# Where does the factor (1 − 2ν)/(1 − ν) in the capillary stress of a wet porous film come from?

**Question.** I have a porous SiCOH film on a silicon wafer in an ellipsometric porosimeter, with toluene as the vapour. I start at the saturation pressure, with all pores full, and lower the vapour pressure while the pores stay full. What in-plane stress does the pore liquid put into the film, and with which sign? I expected the pore pressure times a Biot coefficient, but I was given a formula with an extra factor in Poisson's ratio. Can I also get the stress from the thickness that the ellipsometer reports?

---

**Answer.** The film goes into tension. Relative to the saturated state, its in-plane stress changes by

$$\boxed{\Delta\sigma=-B\,\frac{1-2\nu}{1-\nu}\,\frac{RT}{V_m}\,\ln\frac{p}{p_{\rm sat}}}$$

The extra factor arises because the film is held in its plane but is free to contract in thickness. That contraction also gives you the stress, if you know the shear modulus. The six problems below build this up.

**Conventions.** Tensile stress is positive, and so is compressive pressure in a fluid. Stress means total stress: the force on a cut through solid and liquid together, divided by the whole area of the cut, taken inside the film. All strains and stress changes are counted from the saturated film. The axis $z$ is the film normal, and $x=p/p_{\rm sat}$ is the relative vapour pressure, with $0<x\le 1$. The elastic constants $E,\nu,K,G$ are drained ones, which describe the porous body at fixed pore pressure.

**Premises.** The temperature is uniform and constant. The chamber holds the pure vapour, which is an ideal gas. The liquid is incompressible with molar volume $V_m$. The film is isotropic and linearly elastic, its strains are small, and its pores are connected. The pore walls stay wet, with a constant interfacial stress. The substrate is rigid.

## Problem 1: the pressure in the pore liquid

*The vapour pressure is lowered from $p_{\rm sat}$ to $p$. By how much does the pressure of the pore liquid change once liquid and vapour are in equilibrium?*

**Solution.** At saturation the liquid and the vapour both have pressure $p_{\rm sat}$, and their chemical potentials are equal. At constant temperature these change by

$$d\mu_{\rm liq}=V_m\,dp_{\rm liq},\qquad d\mu_{\rm vap}=\frac{RT}{p}\,dp .$$

Equilibrium at the new pressure requires equal total changes. Write $u=p_{\rm liq}-p_{\rm sat}$ for the change in liquid pressure. Then

$$V_m u=RT\int_{p_{\rm sat}}^{p}\frac{dp'}{p'}\quad\Longrightarrow\quad u=\frac{RT}{V_m}\ln x .$$

This is the Kelvin pressure. It is zero at saturation and negative below it. The zero of pore pressure in the boxed formula is therefore the saturated state, $u=0$.

## Problem 2: how far the pores stay full

*The liquid meets the vapour at circular pore mouths of radius at most $r$. It wets the walls completely and has surface tension $\gamma$. No vapour bubble nucleates inside the film. Down to which relative pressure do the pores certainly stay full?*

**Solution.** Consider the meniscus across a mouth of radius $r$. The pressure difference pushes it inward with the axial force $(p-p_{\rm liq})\pi r^2$. The surface tension holds it at the rim with the axial force $2\pi r\gamma\cos\varphi$, where $\varphi$ is the angle between the liquid surface and the pore axis. The holding force is largest at $\varphi=0$, so the meniscus can stay at the mouth as long as

$$p-p_{\rm liq}\le\frac{2\gamma}{r}.$$

A narrower mouth holds a larger difference, so the widest one sets the limit. With Problem 1,

$$p-p_{\rm liq}=x\,p_{\rm sat}-(p_{\rm sat}+u)=-u-p_{\rm sat}(1-x)\le -u .$$

It is thus sufficient that $-u\le 2\gamma/r$, which means

$$x\ge x_r=\exp\!\left(-\frac{2\gamma V_m}{rRT}\right).$$

In this range the film is fully saturated although the vapour is below its saturation pressure.

## Problem 3: what the pore pressure does to the solid

*The solid between the pores is homogeneous and isotropic, with bulk modulus $K_s$. The drained porous body has bulk modulus $K$ and shear modulus $G$. Find the total stress as a function of strain and pore pressure $u$.*

**Solution.** Split the load into two parts and add their strains, as linearity permits.

1. Apply the pressure $u$ in the pores and on the outside of the body. Every point of the solid is then under the uniform pressure $u$. The body shrinks without change of shape, with volume strain $-u/K_s$.
2. The first part used up a total stress $-u\,\delta_{ij}$. The remainder, $\sigma_{ij}+u\,\delta_{ij}$, acts at zero pore pressure, so the drained constants apply. Its volume strain is $(\sigma_m+u)/K$, where $\sigma_m$ is the mean total stress.

The sum is

$$\varepsilon_v=\frac{\sigma_m+u}{K}-\frac{u}{K_s}
\quad\Longrightarrow\quad
\sigma_m=K\varepsilon_v-B u,\qquad B=1-\frac{K}{K_s}.$$

$B$ is the Biot coefficient. The pore pressure enters neither part as a shear load, so the deviatoric stress is $2G$ times the deviatoric strain. Together, with $\lambda=K-\tfrac23G$,

$$\sigma_{ij}=\lambda\,\varepsilon_v\,\delta_{ij}+2G\,\varepsilon_{ij}-B\,u\,\delta_{ij}.$$

If all strains were blocked, the stress would be $-Bu$ in every direction. This is the answer you expected. A film on a wafer is blocked in two directions out of three.

## Problem 4: the film on its substrate

*The substrate keeps $\varepsilon_{xx}=\varepsilon_{yy}=0$. The top surface is free, so $\sigma_{zz}=0$. Find the thickness strain and the in-plane stress.*

**Solution.** The volume strain is $\varepsilon_v=\varepsilon_{zz}$. The condition on the top surface reads

$$0=(\lambda+2G)\,\varepsilon_{zz}-Bu
\quad\Longrightarrow\quad
\varepsilon_{zz}=\frac{Bu}{\lambda+2G}.$$

The in-plane stress follows:

$$\Delta\sigma=\lambda\,\varepsilon_{zz}-Bu=-\frac{2G}{\lambda+2G}\,Bu .$$

Now insert

$$\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad 2G=\frac{E}{1+\nu},\qquad \lambda+2G=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)} .$$

The results are

$$\varepsilon_{zz}=\frac{(1+\nu)(1-2\nu)}{E(1-\nu)}\,Bu,\qquad
\Delta\sigma=-B\,\frac{1-2\nu}{1-\nu}\,u .$$

**A second route to the same factor.** Detach the film from the wafer. With zero total stress, Problem 3 gives it the linear strain

$$e_0=\frac{Bu}{3K}=\frac{(1-2\nu)Bu}{E}$$

in each direction, which is a shrinkage for $u<0$. To fit the wafer again, the film must be strained by $-e_0$ in both in-plane directions. The biaxial modulus $E/(1-\nu)$ turns this into the stress

$$-\frac{E}{1-\nu}\,e_0=-B\,\frac{1-2\nu}{1-\nu}\,u .$$

With the Kelvin pressure $u=(RT/V_m)\ln x$ this is the boxed formula. Since $\ln x<0$ below saturation, the change is tensile for $B>0$ and $0\le\nu<\tfrac12$. It is linear in $\ln x$, so each halving of the vapour pressure adds the same tension, $B\frac{1-2\nu}{1-\nu}\frac{RT}{V_m}\ln 2$, as long as the pores stay full.

## Problem 5: two questions about the measurement

*(a) The vapour itself presses on the top surface, and this pressure drops during the run. How much does that change the result? (b) How does the stress follow from the measured thickness?*

**Solution.** (a) The top surface carries $-p_{\rm sat}$ at saturation and $-p$ later. Its normal stress therefore changes by $t=p_{\rm sat}(1-x)$ instead of zero. The top condition becomes $(\lambda+2G)\varepsilon_{zz}-Bu=t$. With $\lambda/(\lambda+2G)=\nu/(1-\nu)$ the in-plane stress is

$$\Delta\sigma=-B\,\frac{1-2\nu}{1-\nu}\,u+\frac{\nu}{1-\nu}\,t .$$

For $x<1$ the ratio of the second term to the first is

$$\rho=\frac{\nu}{B(1-2\nu)}\,\frac{p_{\rm sat}V_m}{RT}\,\frac{1-x}{-\ln x}
\;\le\;\frac{\nu}{B(1-2\nu)}\,\frac{p_{\rm sat}V_m}{RT},$$

because $\ln x\le x-1$. The boxed formula leaves this term out, and the bound tells you at what relative cost.

(b) Without the term $t$, Problem 4 gives $\varepsilon_{zz}=Bu/(\lambda+2G)$ and $\Delta\sigma=-2G\,Bu/(\lambda+2G)$. Dividing one by the other removes both $B$ and $u$:

$$\Delta\sigma=-2G\,\varepsilon_{zz}=-2G\,\frac{\Delta d}{d},$$

where $d$ is the thickness of the saturated film and $\Delta d$ its change. A film that gets thinner by capillary suction is thus under added tension, and the shear modulus sets the scale.

## Problem 6: porous SiCOH with toluene

*Apply the result to a porosimetry run at 295 K on a film that is 200 nm thick at saturation. Find the stress and the thickness change at the relative pressures 0.9, 0.7, 0.5 and 0.3. Then evaluate a made-up reading: at $x=$ 0.5 the film has become thinner by 0.42 nm.*

**Solution.** I use a model film in the role of porous SiCOH and a model liquid in the role of toluene. All the parameters in this table are assumed, so the numbers that follow belong to the model.

| Assumed parameter | Value |
|---|---|
| Molar volume $V_m$ | 100 cm³/mol |
| Saturation pressure $p_{\rm sat}$ | 3 kPa |
| Surface tension $\gamma$ | 0.03 N/m |
| Largest mouth radius $r$ | 1 nm |
| Drained Young's modulus $E$ | 5 GPa |
| Drained Poisson ratio $\nu$ | 0.25 |
| Bulk modulus of the solid $K_s$ | 15 GPa |

**Are the pores full?** Problem 2 gives $x_r=$ 0.0866. All four relative pressures lie above it, so the saturated formula applies to each.

**Elastic constants.** The drained bulk modulus is $K=E/[3(1-2\nu)]=$ 3.33 GPa, and the shear modulus is $G=E/[2(1+\nu)]=$ 2 GPa. Problem 3 then gives $B=1-K/K_s=$ 0.778. The film factor is $(1-2\nu)/(1-\nu)=$ 0.667, and the modulus for the thickness strain is $\lambda+2G=$ 6 GPa.

**Pressure scale.** $RT/V_m=$ 24.5 MPa. Multiplied by $\ln x$ it gives the pore pressure, and Problem 4 gives the rest:

| $x$ | $u$ (MPa) | $\Delta\sigma$ (MPa) | $\Delta d$ (nm) |
|---|---|---|---|
| 0.9 | −2.58 | 1.34 | −0.0670 |
| 0.7 | −8.75 | 4.54 | −0.227 |
| 0.5 | −17.0 | 8.82 | −0.441 |
| 0.3 | −29.5 | 15.3 | −0.766 |

The stress is positive in every row: the liquid pulls the film into tension while the film gets thinner.

Two straight lines rise from zero as the vapour pressure is lowered, and the line for the film, which is free to contract in thickness, stays at 0.667 times the line for a body with all strains blocked. Plotted is the in-plane stress change against the relative pressure on a logarithmic axis, with $T=$ 295 K, $V_m=$ 100 cm³/mol, $B=$ 0.778 and $\nu=$ 0.25 held fixed. The whole range shown lies above $x_r$, so the pores are full throughout.

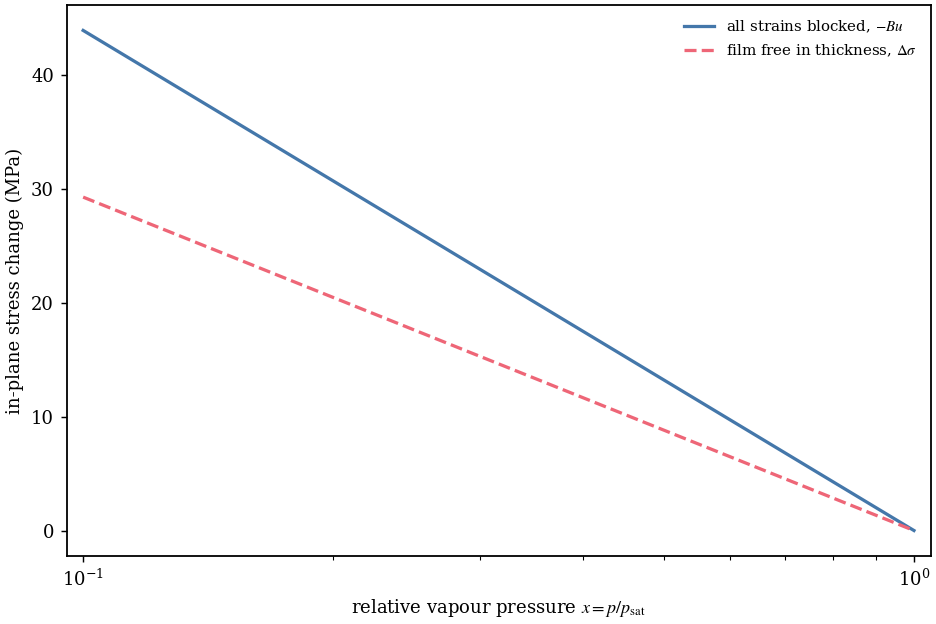

**Vapour on the top surface.** The bound of Problem 5 is $\rho\le$ 7.86 × 10⁻⁵. In this model the omitted term is less than a thousandth of the stress.

**The reading.** The thickness strain is $-$0.42 nm / 200 nm. Problem 5(b) turns it into

$$\Delta\sigma=-2G\,\frac{\Delta d}{d}=\text{8.40 MPa},$$

without use of $B$ or of the Kelvin pressure. The table predicts 8.82 MPa at the same relative pressure. If the elastic moduli $E$ and $\nu$ are kept, the reading corresponds to a Biot coefficient of

$$B=\frac{(\lambda+2G)\,\Delta d/d}{u}=\text{0.741},$$

which is smaller than the 0.778 computed from the assumed $K_s$. With this fitted value, the boxed formula returns the same stress as the reading.